Q: What interstitial supersaturation is in equilibrium with a large Frank loop, and does it go to 1 as the loop grows?

I am modelling oxidation stacking faults in Si at 1100 °C. I treat each one as a circular extrinsic Frank loop in the bulk, several micrometres in radius. At which supersaturation S of self-interstitials does such a loop neither gain nor lose atoms? The line energy per added atom falls as the loop grows, so should S approach 1? I would also like to know what the core cutoff in the logarithm stands for.

A: S does not go to 1. For a loop of radius R,

S = exp{ (Ω/(b kT)) [ γ + μ b² ln(4R/ρ) / (4π(1−ν)R) ] },

and for R → ∞ this tends to exp(γΩ/(b kT)), which exceeds 1 whenever γ > 0. The line term dies out, but each added atom still has to pay for its share of new fault area. Here is the derivation.

PREMISES AND SYMBOLS

• The crystal is an infinite isotropic linear elastic medium with shear modulus μ and Poisson ratio ν, free of applied stress.
• The loop is a disc of radius R in the plane z = 0. An extra layer of thickness b is inserted there, so the Burgers vector has length b and is normal to the disc.
• γ > 0 is the fault free energy per area, and Ω is the volume per atom. All free energies are taken at temperature T.
• The interstitials are of one kind, dilute and non-interacting. C is their concentration in unstrained crystal far from the loop, C* is its value in equilibrium with perfect crystal, and S = C/C*.
• The core half-width w, defined in step 2, is much smaller than R, and the core does not change with R.

STEP 1. Stress needed to open a plane

Let the inserted layer have local thickness δ(x,y). By mirror symmetry the upper half-space is displaced at its surface by u_z = δ/2, the lower one by −δ/2, and the plane z = 0 carries no shear stress.

Take one Fourier component, with wave number k along x. In the upper half-space try

u_x = A (kz − 1 + 2ν) e^(−kz) sin kx
u_z = A (kz + 2 − 2ν) e^(−kz) cos kx.

The divergence is −2(1−2ν)kA e^(−kz) cos kx. Inserting it shows that both components satisfy the equilibrium equation (1−2ν)∇²u + ∇(∇·u) = 0. At z = 0 the shear strain ∂u_x/∂z + ∂u_z/∂x vanishes, as required. The normal stress there is

σ_zz = 2μ [ ∂u_z/∂z + ν(∇·u)/(1−2ν) ] = −2μkA cos kx,

while u_z = 2(1−ν)A cos kx. Hence σ_zz = −μk u_z/(1−ν), and with u_z = δ/2

σ_zz(k) = −μ k δ(k) / (2(1−ν)).

By isotropy this holds for every direction of the wave vector in the plane. The minus sign means that inserted material is compressed.

The stored energy is the work of opening the plane linearly from zero, W = −½ ∫ σ_zz δ dA. With Parseval's theorem,

W = μ/(4(1−ν)) ∫ d²k/(2π)² k |δ(k)|².     (1)

STEP 2. The loop and its core

A disc of thickness b with a sharp edge has the transform 2πbR J₁(kR)/k. Put into (1), it gives a logarithmically divergent integral, because J₁² falls on average as 1/k. The edge must therefore have a width.

Smear the disc with the normalised kernel w/(2π(r²+w²)^(3/2)), whose transform is e^(−kw). This defines w. The inserted volume stays πR²b, since the kernel integrates to 1. Now

δ(k) = 2πbR J₁(kR) e^(−kw)/k.

Insert this in (1), use d²k = 2πk dk, and set x = kR and ε = 2w/R:

W = [π μ b² R/(2(1−ν))] I(ε),   I(ε) = ∫₀^∞ J₁(x)² e^(−εx) dx.     (2)

STEP 3. The integral for a narrow core

Neumann's addition theorem gives

J₁(x)² = (1/π) ∫₀^π J₀(2x sin(θ/2)) cos θ dθ.

The Laplace transform of J₀(ax) is 1/√(a²+ε²). With t = θ/2,

I(ε) = (2/π) ∫₀^(π/2) (1 − 2 sin²t) / √(ε² + 4 sin²t) dt.

Treat the two parts of the numerator separately as ε → 0.

The part with 2 sin²t tends to ∫ sin t dt = 1.

For the part with 1, put η = ε/2. It equals ½ ∫ dt/√(η² + sin²t). Write the numerator of this last integral as 1 = cos t + (1 − cos t):

• The cos t piece integrates to arsinh(1/η), which tends to ln(2/η).
• The other piece tends to ∫ (1 − cos t)/sin t dt = ∫ tan(t/2) dt = ln 2.

Their sum is ln(4/η) = ln(8/ε). Therefore

I(ε) → (1/π) [ln(8/ε) − 2],

and (2) becomes

W = [μ b² R/(2(1−ν))] [ln(4R/w) − 2].     (3)

I(ε) is a combination of complete elliptic integrals. Its small-ε series in powers of ε², with logarithms, can be differentiated term by term, so (3) may be differentiated with respect to R at the same order.

STEP 4. What the cutoff ρ stands for

Equation (3) contains the linear elastic energy of the smeared edge. Let everything else that belongs to the core add a free energy e_c per length, hence 2πR e_c in total. Both contributions combine into

W_line = [μ b² R/(2(1−ν))] [ln(4R/ρ) − 1],     (4)

with

ρ = w exp[1 − 4π(1−ν) e_c/(μb²)].

So ρ is a length that carries both the core width and the core energy. For e_c = 0 it equals w times Euler's number e. The "−1" in (4) belongs to this definition of ρ: a different constant in the bracket would mean a different ρ for the same loop.

STEP 5. Cost of one more atom in the loop

The free energy of the loop, relative to the same atoms in perfect crystal, is

F(R) = πR²γ + W_line(R).

The number of atoms in the inserted layer is n = πR²b/Ω. Differentiate both:

dF/dR = 2πRγ + [μb²/(2(1−ν))] ln(4R/ρ)
dn/dR = 2πRb/Ω.

In the first line, the derivative of R ln(4R/ρ) is ln(4R/ρ) + 1, and the +1 cancels the −1 of (4). The ratio is

g(R) ≡ dF/dn = (Ω/b) [ γ + μb² ln(4R/ρ)/(4π(1−ν)R) ].     (5)

Ω/b is the loop area per atom, so the first term is the fault energy that each new atom creates.

STEP 6. Free energy of an interstitial

Distribute N interstitials over M sites, with formation free energy g_f each. Their free energy is

N g_f − kT ln[ M!/(N!(M−N)!) ].

By Stirling's formula, for 1 ≪ N ≪ M, its derivative with respect to N is g_f + kT ln(N/M). In equilibrium with perfect crystal this derivative is zero, which fixes C*. At any other dilute concentration it is therefore

kT ln(C/C*) = kT ln S.

This has the same reference as F, namely an atom in perfect crystal.

STEP 7. Equilibrium

Move dn atoms from the interstitial population into the loop. The total free energy changes by

dG = [g(R) − kT ln S] dn.     (6)

Equilibrium requires dG = 0 for either sign of dn, so kT ln S = g(R). With (5),

S = exp{ (Ω/(b kT)) [ γ + μb² ln(4R/ρ)/(4π(1−ν)R) ] }.     (7)

THE LARGE-LOOP LIMIT

Since ln(4R/ρ)/R → 0 as R → ∞,

S → S∞ = exp(γΩ/(b kT)).

The limit would be 1 if γ were zero, that is, for a loop without a fault. For γ > 0 there is a window 1 < S < S∞ in which the crystal is supersaturated and the loop still loses atoms: for R > ρ/4 equation (5) gives g > γΩ/b > kT ln S, and by (6) removing atoms lowers G.

The equilibrium in (7) is also unstable. The derivative of ln(4R/ρ)/R is [1 − ln(4R/ρ)]/R², which is negative once ln(4R/ρ) > 1. At fixed S, a loop slightly larger than the equilibrium size has g < kT ln S and grows, and a slightly smaller one shrinks. Equation (7) thus gives the dividing line between growth and shrinkage.

NUMBERS FOR YOUR CASE

Take R = 5 µm and 1100 °C, so T = 1373.2 K and kT = 0.118 eV.

Elastic constants: the compiled values for Si (Oses 2018, temperature not stated) are C11 = 165.64 GPa, C12 = 63.94 GPa and C44 = 79.51 GPa. I assume that they apply at T, and I replace the cubic crystal by its Voigt average:

μ = (C11 − C12 + 3C44)/5 = 68.0 GPa
κ = (C11 + 2C12)/3 = 97.8 GPa
ν = (3κ − 2μ)/(6κ + 2μ) = 0.218.

Geometry: I assume a lattice parameter a = 0.54 nm. The diamond structure has 8 atoms per cubic cell, and the inserted layer is one {111} double layer, so

Ω = a³/8 = 0.0197 nm³
b = a/√3 = 0.312 nm
Ω/b = 0.0631 nm².

Fault and core: I assume γ = 0.06 J/m² and ρ = 0.3 nm.

The line term in the bracket of (7) is then

μb² ln(4R/ρ)/(4π(1−ν)R) = 0.00149 J/m²,

which is 2.5 % of γ. Per added atom, the fault costs 23.6 meV and the line costs 0.589 meV. Dividing by kT and exponentiating gives

S∞ = 1.221
S(R) = 1.227.

In this model, your loop needs an interstitial concentration 22.7 % above C* to hold its size. Of that excess, 22.1 percentage points remain for an infinitely large loop. These figures rest on the assumed γ, a and ρ and on the elastic constants carried over to T, so they belong to the model.

The loop radius R is varied in the plot of S from (7), with the temperature held at 1100 °C, ρ at 0.3 nm and the elastic constants and geometry as above. With γ = 0.06 J/m², S falls towards S∞ = 1.221 as the loop grows, whereas with γ = 0 it falls towards 1.

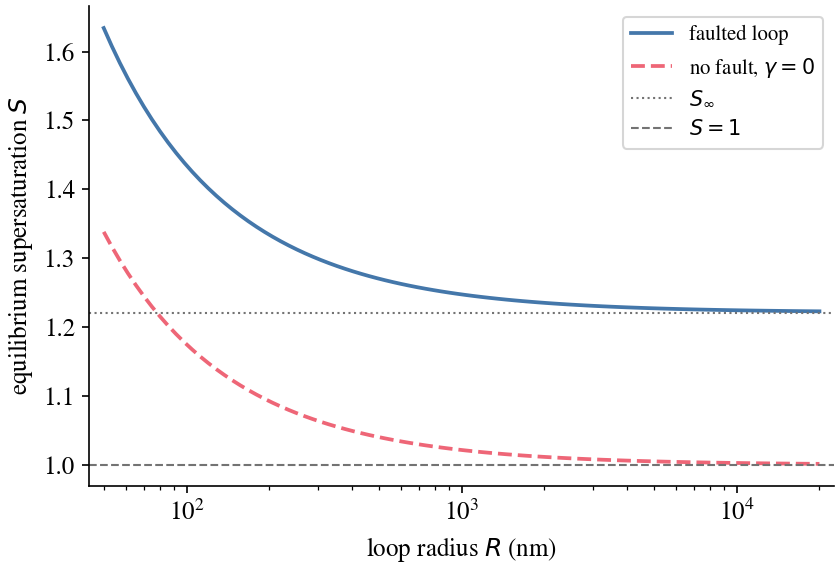

